Dear colleague,

One conserved vector determines the Coulomb bound levels, their degeneracy and, up to one phase, the scattering amplitude. I derive its algebra first, apply it to both signs of the energy, and then evaluate the results for an electron and a proton.

Premises

Take two spinless, nonrelativistic point particles of charges −e and Ze that interact through the Coulomb potential and nothing else. Z > 0 means attraction and Z < 0 repulsion. With μ the reduced mass, I set ħ = μ = e²/(4πε₀) = 1. The unit of energy is then E_μ = (μ/mₑ)E_h and the unit of length is a_μ = (mₑ/μ)a₀, where mₑ is the electron mass, E_h the hartree and a₀ the Bohr radius. In the centre-of-mass frame,

H = p²/2 − Z/r.   (1)

Let L be the orbital angular momentum, r̂ the radial unit vector and Y_lm the spherical harmonics with Condon–Shortley phases. On ψ = (u(r)/r)Y_lm, H acts by applying to u the operator

h_l = −½ d²/dr² + l(l+1)/(2r²) − Z/r.   (2)

Near the origin, the solutions of h_l u = Eu behave as r^(l+1) or as r^(−l). I admit the first kind, called regular, which is unique up to a factor for each l and E. The time dependence is exp(−iEt).

The conserved vector

The Hermitian Runge–Lenz vector is

A = ½(p × L − L × p) − Z r̂.   (3)

Any vector operator V, including A, obeys [L_α, V_β] = iε_αβγ V_γ, summed over γ. Applying this to each factor of L² gives [L², V] = i(V × L − L × V), so that

A = −(i/2)[L², p] − Z r̂.   (4)

Now H commutes with L², and [H, p] = iZ r̂/r². The commutator of H with the first term of (4) is therefore Z[L², r̂]/(2r²). Since r̂ depends on the angles alone, it commutes with the radial part of H, which leaves [H, r̂] = [L², r̂]/(2r²). The two contributions cancel, and [H, A] = 0.

To see how A acts on a partial wave, use the recurrence

cos θ Y_lm = c_(l+1) Y_(l+1,m) + c_l Y_(l−1,m),
c_l = √[(l² − m²)/(4l² − 1)].

By the gradient formula, ∂/∂z acts on (u/r)Y_lm as cos θ does, except that u becomes u′ − (l+1)u/r in the term that raises l and u′ + lu/r in the term that lowers it. The commutator with L² in (4) multiplies these terms by the change in l(l+1), which is 2(l+1) and −2l respectively. With p_z = −i∂/∂z we obtain

A_z ψ = c_(l+1) (B⁺_(l+1) u/r) Y_(l+1,m) + c_l (B⁻_l u/r) Y_(l−1,m),   (5)

B^±_j = ∓j d/dr + j²/r − Z,   j = 1, 2, …

Write W = j²/r − Z. The two products of these operators are W² ± jW′ − j² d²/dr², that is,

B⁻_j B⁺_j = Z² + 2j²h_(j−1),
B⁺_j B⁻_j = Z² + 2j²h_j.   (6)

Because A is conserved, each term of (5) turns a solution of energy E into another of the same energy. Regularity is preserved too: B⁺_(l+1) cancels the leading power r^(l+1), and B⁻_l, present for l ≥ 1, lowers it to r^l. Both images vanish at the origin, which excludes the irregular solution.

The algebra

The products L·A and A·L are rotational scalars and so conserve l. But A_z changes l by ±1, as do A_x and A_y by rotation, while L conserves l. Hence

L·A = A·L = 0.   (7)

A² is also a scalar, so it conserves l and is independent of m. It thus equals three times the average over m of the l-conserving part of A_z². By (5) and (6) that part is c_(l+1)² Q_(l+1) + c_l² Q_l, where Q_j = Z² + 2j²H. The average of m² is l(l+1)/3, so the averages of 3c_(l+1)² and 3c_l² are (l+1)/(2l+1) and l/(2l+1). Using (l+1)³ + l³ = (2l+1)(l² + l + 1), we find

A² = Z² + 2H(L² + 1).   (8)

The commutators among the components of A form the vector A × A. As a vector it changes l by at most one, and having even parity it cannot change l by one. The Wigner–Eckart theorem then gives A × A = igL, with g a radial operator for each l.

To find g, take a state ψ with m = l, for which c_l = 0 and c_(l+1)² = 1/(2l+3). Equations (5) and (6) give ⟨A_z²⟩ = ⟨Q_(l+1)⟩/(2l+3). Define A₊ and A₋ as A_x + iA_y and A_x − iA_y, and L₊ likewise. From A₊ = [A_z, L₊] and L₊ψ = 0 follows A₊ψ = −L₊A_zψ. Here L₊ acts on Y_(l+1,l) and supplies the factor √(2l+2), so ⟨A₋A₊⟩ = (2l+2)⟨A_z²⟩. The identity A² = A₋A₊ + A_z² − i[A_x, A_y] therefore yields

⟨A²⟩ = ⟨Q_(l+1)⟩ + l⟨g⟩.

Comparison with (8) gives l⟨g⟩ = −2l⟨H⟩ for every radial function. Thus g = −2H for l ≥ 1, while for l = 0 both A × A and L vanish. We have shown that

[A_α, A_β] = −2iH ε_αβγ L_γ.   (9)

At fixed energy H is a number, and the six components of L and A close under commutation.

Negative energy

For E < 0 put M = A/√(−2E). Equation (9) becomes [M_α, M_β] = iε_αβγ L_γ, so L and M generate so(4), the Lie algebra of O(4). Indeed, substitution shows that

J₁ = (L + M)/2,   J₂ = (L − M)/2

commute with each other and that each obeys the commutation rules of an angular momentum. By (7) their squares are equal:

J₁² = J₂² = (L² + M²)/4 = J(J+1),

with J one of 0, ½, 1, … Dividing (8) by −2E gives L² + M² + 1 = −Z²/(2E), and the left side is (2J+1)². With n = 2J + 1,

E_n = −Z²/(2n²),   n = 1, 2, 3, …   (10)

A multiplet has (2J+1)² = n² states, and addition of angular momenta in L = J₁ + J₂ shows that it contains l = 0, 1, …, n−1 once each. There is at most one multiplet per level, because the regular solution with l = 0 is unique.

It remains to show that each n occurs. The equation B⁺_n u = 0 has the regular solution u = rⁿ exp(−Zr/n), and by (6) this satisfies h_(n−1) u = E_n u. It is normalizable for Z > 0, so under attraction every level (10) exists, with degeneracy n². Under repulsion H is positive and there is no level with E < 0.

Positive energy

For E = k²/2 with k > 0, define K = A/k and

η = −Z/k,

which is negative for attraction. Equations (8) and (9) become

[K_α, K_β] = −iε_αβγ L_γ,   L² − K² = −(1 + η²).   (11)

The reversed sign of the commutator makes this so(3,1), the Lie algebra of the Lorentz group O(3,1), with K in the role of the boosts.

To define S we need the waves at large r. The radial equation is

u″ + [k² − 2ηk/r − l(l+1)/r²]u = 0.

Choose the phase ρ = kr − η ln(2kr). Since ρ′² = k² − 2ηk/r + η²/r² and ρ″ = η/r², the functions exp(±iρ) satisfy this equation up to terms of order 1/r², which are integrable at infinity. By the Liouville–Green theorem there are then solutions that approach exp(±iρ), with derivatives that approach ±ik exp(±iρ). I write the regular solution as

u → w_in exp(−iρ) − (−1)^l w_out exp(iρ),   S_l = w_out/w_in.   (12)

The radial equation is real, so its regular solution is a constant times a real function. The two amplitudes therefore have equal modulus, and |S_l| = 1.

Now apply the raising part of K_z, with m = 0 and j = l + 1. At large r the term j²/r drops out of B⁺_j, and −Z = ηk, so

B⁺_j exp(−iρ) → ik(j − iη) exp(−iρ),
B⁺_j exp(iρ) → −ik(j + iη) exp(iρ).

The minus sign in the second line is absorbed by the change from (−1)^l to (−1)^(l+1) in (12). The amplitudes of the new partial wave are thus

w_in(new) = i c_j (j − iη) w_in,
w_out(new) = i c_j (j + iη) w_out.

So K has one form, K_in, on incoming amplitudes and another, K_out, on outgoing ones. The new wave is a regular solution of the same energy with angular momentum l + 1, so its amplitudes have the ratio S_(l+1). This is the invariance of S under the algebra, S K_in = K_out S, and it gives

S_(l+1)/S_l = (l + 1 + iη)/(l + 1 − iη).   (13)

Since Γ(z+1) = zΓ(z) and |S_l| = 1, the solution is

S_l = exp(2iδ) Γ(l + 1 + iη)/Γ(l + 1 − iη),   (14)

where δ is real and independent of l but may depend on k. Relation (13) is homogeneous and leaves δ free. Adding a constant to ρ, for example by changing the scale inside its logarithm, shifts δ and leaves (13) unchanged.

The amplitude

I define your beam, incident along z, by giving it the incoming amplitudes of a unit plane wave, with ρ in place of kr. Let u_l be the regular solution with w_in = 1, let x = cos θ, and let P_l be the Legendre polynomials. Then

ψ = −[1/(2ikr)] Σ (2l+1)(−1)^l u_l(r) P_l(x),

with sums running over l = 0, 1, 2, … By (12) the outgoing part is f exp(iρ)/r, where

2ik f = G(x) = Σ (2l+1) S_l P_l(x).

Because |S_l| = 1, this series is to be read as a distribution. Multiplying it by 1 − x removes any delta function in the forward direction and loses nothing at θ ≠ 0. The recurrence (2l+1)xP_l = (l+1)P_(l+1) + lP_(l−1) gives

(1 − x)G = Σ d_l P_l(x),   (15)

d_l = (2l+1)S_l − (l+1)S_(l+1) − lS_(l−1),

with the last term absent for l = 0. Expressing both neighbours through S_l by (13), and then using (14),

d_l = 2iηS_l [l/(l + iη) − (l+1)/(l + 1 − iη)]
    = 2η²(2l+1)S_l/[(l + iη)(l + 1 − iη)]
    = 2η²(2l+1) exp(2iδ) Γ(l + iη)/Γ(l + 2 − iη).

These coefficients fall as 1/l, so Σ |d_l|²/(2l+1) is finite and (15) converges in the mean square.

To identify its sum, put s = (1 − x)/2 = sin²(θ/2). Rodrigues' formula reads P_l = (1/l!) (d/ds)^l [s^l (1 − s)^l]. Integrate it against s^(−iη) by parts l times. The boundary terms vanish, the derivatives and their signs supply the factor Γ(l + iη)/Γ(iη), and a beta integral remains:

∫₀¹ s^(−iη) P_l ds = Γ(1 − iη) Γ(l + iη)/[Γ(iη) Γ(l + 2 − iη)].

The Legendre coefficients of s^(−iη) are 2l + 1 times these integrals, so they depend on l as the d_l do. By completeness of the P_l,

2sG = 2η² exp(2iδ) [Γ(iη)/Γ(1 − iη)] s^(−iη) = −2iηS₀ s^(−iη),

where the last step uses Γ(1 + iη) = iηΓ(iη). Dividing by 4iks gives, for θ ≠ 0,

f(θ) = −ηS₀ exp[−iη ln sin²(θ/2)]/[2k sin²(θ/2)].   (16)

The algebra has thus fixed f up to the single phase factor S₀. As ρ′ → k, the outgoing flux is k|f|²/r² for an incident flux k, and the cross section is Rutherford's:

dσ/dΩ = |f|² = Z²/[16E² sin⁴(θ/2)].   (17)

The phase of f relative to the backward direction is

Φ(θ) = −η ln sin²(θ/2).   (18)

Neither (17) nor (18) contains δ. Reversing the sign of Z leaves your counting rate unchanged and reverses Φ.

Electron and proton at 1 hartree

Within the premises above, take Z = 1 and a centre-of-mass energy of 1 hartree, or 27.211 eV. The reduced mass is μ = 0.999456 mₑ. For a proton initially at rest, your electron beam needs mₑ/μ times that energy, 27.226 eV. We have k = 1.4146 in units of 1/a_μ, and η = −0.7069.

By (10), the same pair has its ground level at −13.598 eV and four states with n = 2 at −3.400 eV.

Writing S_l = exp(2iσ_l), equation (13) gives σ_(l+1) − σ_l = arctan[η/(l+1)], modulo π. For l = 0, 1 and 2 these steps are −0.615 rad, −0.340 rad and −0.231 rad. Equations (17) and (18) give, at centre-of-mass angles,

θ = π/6:   dσ/dΩ = 3.90 Å²/sr,   Φ = −1.91 rad
θ = π/3:   dσ/dΩ = 0.280 Å²/sr,   Φ = −0.980 rad
θ = π/2:   dσ/dΩ = 0.0700 Å²/sr,   Φ = −0.490 rad
θ = π:   dσ/dΩ = 0.0175 Å²/sr,   Φ = 0

At θ = π/2, summing the partial waves of (15) through l = 100 gives 0.06998 Å²/sr, against 0.07001 Å²/sr from the closed form (17).

To compare the partial waves with the closed form at other angles, I plot the cross section from (15), summed through l = 5 and through l = 20, divided by (17), at the same η = −0.7069. Both ratios oscillate about unity, the longer sum more rapidly. Convergence in the mean square does not require added terms to help at every angle, and at θ = π the longer sum is in fact the further from (17).

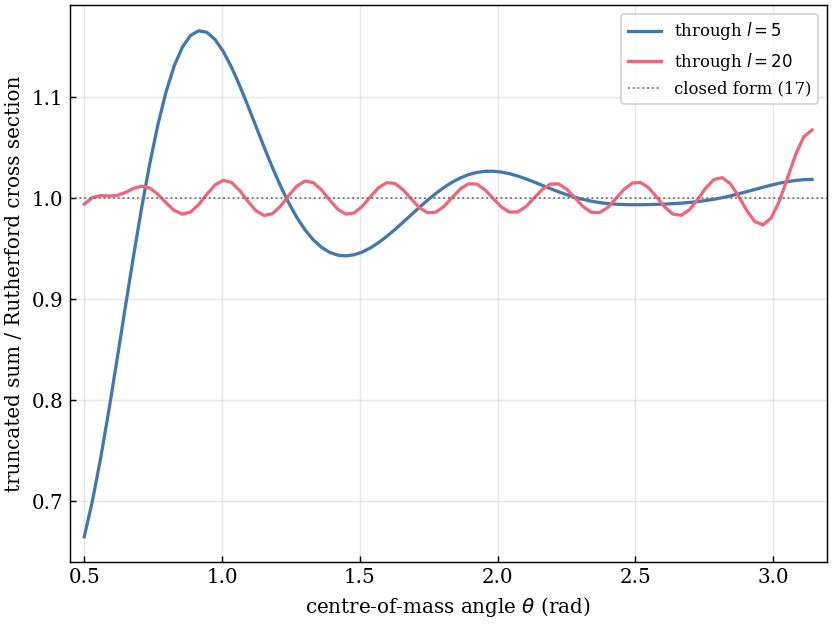

With best regards